# Three kinetic-energy estimators for a pair in solid para-H₂

## Problem

Two neighbouring molecules of a model para-H₂ crystal are point particles of mass $m$, each assigned to its own lattice site. The sites $\mathbf R_1$ and $\mathbf R_2$ are separated by $\mathbf a=\mathbf R_1-\mathbf R_2$. The trial function combines Gaussian site factors with a McMillan pair factor:

$$\Psi=\exp\left[-\frac A2\left(u_1^2+u_2^2\right)-\frac12\left(\frac br\right)^5\right],\qquad \mathbf u_i=\mathbf r_i-\mathbf R_i,\quad \mathbf r=\mathbf r_1-\mathbf r_2 .$$

The rest of the crystal enters through the site factors alone.

| Quantity | Value | Status |
|---|---|---|
| molecular mass $m$ | 2.016 amu | given |
| site distance $a$ | 3.8 Å | assumed |
| McMillan length $b$ | 3.7 Å | assumed |
| site parameter $A$ | 2 Å⁻² | assumed |
| target relative standard error $\delta$ | 0.01 | given |

With $\mathbf F=\nabla\ln\Psi$, where $\nabla$ acts on all six coordinates, three estimators of the pair's kinetic energy are

$$K=-\frac{\hbar^2}{2m}\frac{\nabla^2\Psi}{\Psi},\qquad T=-\frac{\hbar^2}{4m}\nabla^2\ln\Psi,\qquad G=\frac{\hbar^2}{2m}F^2 .$$

$K$ is the Pandharipande–Bethe form and $T$ the Jackson–Feenberg form. Averages $\langle\cdot\rangle$ are taken over the normalised density $\rho=\Psi^2/\int\Psi^2$. Energies are divided by $k_\mathrm B$ and quoted in kelvin.

1. Find $K$, $T$ and $G$ with both molecules on their sites.
2. Find the three averages.
3. How many independent samples does each estimator need to reach $\delta$?
4. Let the potential be $V=E_0-K$, with $E_0$ a constant, so that $\Psi$ is an eigenfunction. How widely do the energy samples $K+V$, $T+V$ and $G+V$ scatter?

## Solution

### Why the averages agree

Differentiating the logarithm twice gives $\nabla^2\ln\Psi=\nabla^2\Psi/\Psi-F^2$. Multiplication by $-\hbar^2/4m$ yields, at every configuration,

$$T=\tfrac12(K+G),\qquad\text{or}\qquad K=2T-G .$$

Also, $\nabla^2\Psi^2=2\Psi^2F^2+2\Psi\nabla^2\Psi$, so

$$G-K=\frac{\hbar^2}{4m}\frac{\nabla^2\rho}{\rho},\qquad \langle G-K\rangle=\frac{\hbar^2}{4m}\int\nabla^2\rho\;d^6R .$$

By Green's theorem the last integral is a surface integral of $\nabla\rho$. It vanishes because the Gaussians make $\rho$ and its gradient decay at infinity. At $r=0$ the pair factor vanishes together with all its derivatives, so no surface term arises there. Hence $\langle K\rangle=\langle G\rangle$, and the pointwise relation gives $\langle T\rangle$ the same value.

### The estimators for this function

The pair exponent $w=-\tfrac12(b/r)^5$ has $w'=\tfrac52b^5/r^6$ and $w''+2w'/r=-10\,b^5/r^7$. Each molecule contributes this Laplacian once, and the site factors contribute $-6A$ in total.

Use the dimensionless quantities

$$x=\frac ra,\quad c=\frac{\mathbf r\cdot\mathbf a}{ra},\quad \alpha=Aa^2,\quad \beta=\left(\frac ba\right)^5,$$

and the energy unit $\varepsilon=\hbar^2/(2ma^2)$. Here $\alpha=$ 28.9, $\beta=$ 0.875 and $\varepsilon/k_\mathrm B=$ 0.833 K. Then

$$\frac T\varepsilon=t(x)=3\alpha+\frac{10\beta}{x^7}.$$

For $G$, let $\mathbf U=(\mathbf u_1+\mathbf u_2)/2$. Since $u_1^2+u_2^2=2U^2+\tfrac12|\mathbf r-\mathbf a|^2$, squaring the gradient gives $G/\varepsilon=q+g$ with $q=2\alpha^2U^2/a^2$ and

$$g=\frac{\alpha^2}2(x^2+1-2xc)-\frac{5\alpha\beta(x-c)}{x^6}+\frac{25\beta^2}{2x^{12}} .$$

**Part 1.** On the sites, $U=0$ and $x=c=1$. Therefore $T=\varepsilon(3\alpha+10\beta)$ and $G=\tfrac{25}2\varepsilon\beta^2$, while $K=2T-G$. The values are in the first numerical column of the table below.

### Averages

The density factorises into a part in $\mathbf U$ and a part in $\mathbf r$. The first is proportional to $e^{-2AU^2}$, so $q$ has mean $3\alpha/2$ and variance $3\alpha^2/2$. Integrating the second over the direction of $\mathbf r$ leaves, up to a constant factor, the radial weight

$$W(x)=x\left[e^{-\alpha(x-1)^2/2}-e^{-\alpha(x+1)^2/2}\right]e^{-\beta/x^5}.$$

At fixed $x$ the variable $c$ has density proportional to $e^{\alpha xc}$ on $[-1,1]$, which gives

$$\langle c\rangle_x=L=\coth(\alpha x)-\frac1{\alpha x},\qquad \langle c^2\rangle_x=1-\frac{2L}{\alpha x}.$$

Because $g$ is linear in $c$, these two moments give both $\langle g\rangle_x$ and $\langle g^2\rangle_x$. One-dimensional integrals over $W$ remain:

$$\frac{\langle T\rangle}\varepsilon=\frac{\int W\,t\,dx}{\int W\,dx},\qquad \frac{\langle G\rangle}\varepsilon=\frac{3\alpha}2+\frac{\int W\,\langle g\rangle_x\,dx}{\int W\,dx}.$$

They are evaluated numerically from $x=1/3$ to $x=3$; at both limits $W$ is below $e^{-50}\,W(1)$.

**Part 2.** The two integrals agree, and $\langle K\rangle=2\langle T\rangle-\langle G\rangle$ agrees with them. The kinetic energy is 77.13 K for the pair, or 38.57 K per molecule.

### Scatter and sample numbers

The variances follow from the same weight. As $q$ is independent of $\mathbf r$,

$$\frac{\sigma_T^2}{\varepsilon^2}=\operatorname{var}(t),\qquad \frac{\sigma_G^2}{\varepsilon^2}=\frac{3\alpha^2}2+\operatorname{var}(g),\qquad \frac{\sigma_K^2}{\varepsilon^2}=\frac{3\alpha^2}2+\operatorname{var}(2t-g).$$

The mean of $N$ independent samples has standard error $\sigma/\sqrt N$. The target therefore requires

$$N=\left(\frac{\sigma}{\delta\,\langle K\rangle}\right)^2,$$

rounded up to an integer.

**Part 3.** All energies in the table are for the pair.

| Estimator | On sites (K) | Mean (K) | $\sigma$ (K) | $N$ before rounding |
|---|---|---|---|---|
| $K$ | 151 | 77.13 | 46.8 | 3680 |
| $T$ | 79.5 | 77.13 | 5.69 | 54.5 |
| $G$ | 7.98 | 77.13 | 50.5 | 4290 |

For the kinetic energy alone, $T$ needs the fewest samples in this model. Its site part is the constant $3\alpha\varepsilon$, so it fluctuates through the pair term alone.

The mean of each estimator at fixed separation, taken over $\mathbf U$ and the direction of $\mathbf r$, is plotted against $x=r/a$ for $a=$ 3.8 Å, $b=$ 3.7 Å and $A=$ 2 Å⁻². Over the plotted range $T$ varies least, while $K$ and $G$ lie symmetrically about it and swing in opposite directions. The scatter of $K$ and $G$ at fixed $r$ is not shown and adds to their $\sigma$.

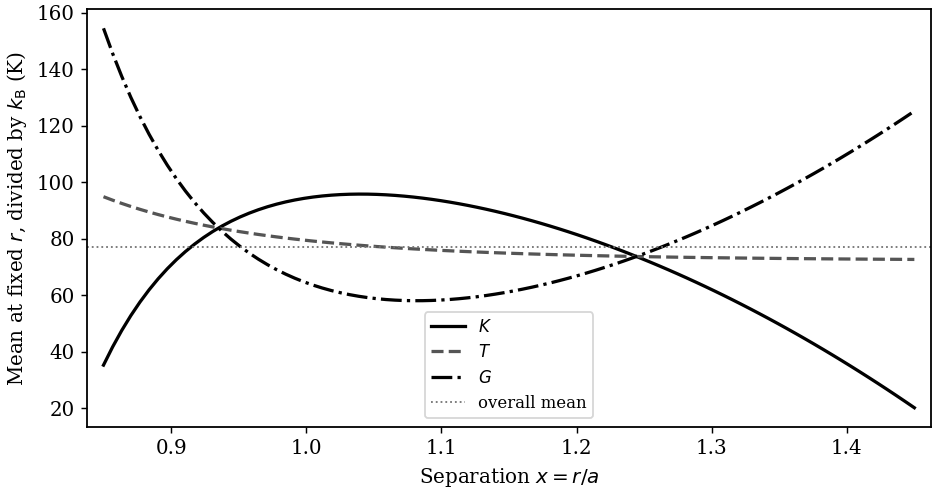

### Total energy

**Part 4.** With $V=E_0-K$, the three energy samples are

$$K+V=E_0,\qquad T+V=E_0+\tfrac12(G-K),\qquad G+V=E_0+(G-K).$$

The first has zero variance. Since $T-K=G-T$ has zero mean, the standard deviation of the second is

$$\sigma_{T+V}=\varepsilon\sqrt{\left\langle(t-q-g)^2\right\rangle},$$

which is 48.3 K. The third scatters twice as much, by 96.7 K. The ranking from Part 3 is thus reversed between $T$ and $K$: the fluctuations of $K$ cancel those of $V$, and the fluctuations of $T$ do not.

For every smooth, real, normalisable eigenfunction on the whole space whose surface terms vanish, $K+V$ has zero variance, while $T+V$ and $G+V$ do not. Zero variance of $T+V$ or $G+V$ would require $G-K$ to be constant. Its mean is zero, so $\nabla^2\rho=0$ would follow. By Liouville's theorem a non-negative harmonic function on the whole space is constant, and a non-zero constant cannot be normalised.

### If the trial function has nodes

The function above is positive for $r>0$. Consider instead a smooth real $\Psi$ with a nodal surface on which $\nabla\Psi\ne0$, and replace $\ln\Psi$ by $\ln|\Psi|$. At distance $d$ from the surface, $\Psi\propto d$ to leading order, so

$$F^2\simeq\frac1{d^2},\qquad T\simeq\frac{\hbar^2}{4md^2},\qquad G\simeq\frac{\hbar^2}{2md^2}.$$

With $\rho\propto d^2$, both $\rho T^2$ and $\rho G^2$ grow as $1/d^2$. Their integrals across the surface diverge, and $T$ and $G$ have infinite variance. In contrast, $\rho K^2$ is proportional to $(\nabla^2\Psi)^2$, which stays bounded near the node, so the node causes no divergence in the variance of $K$.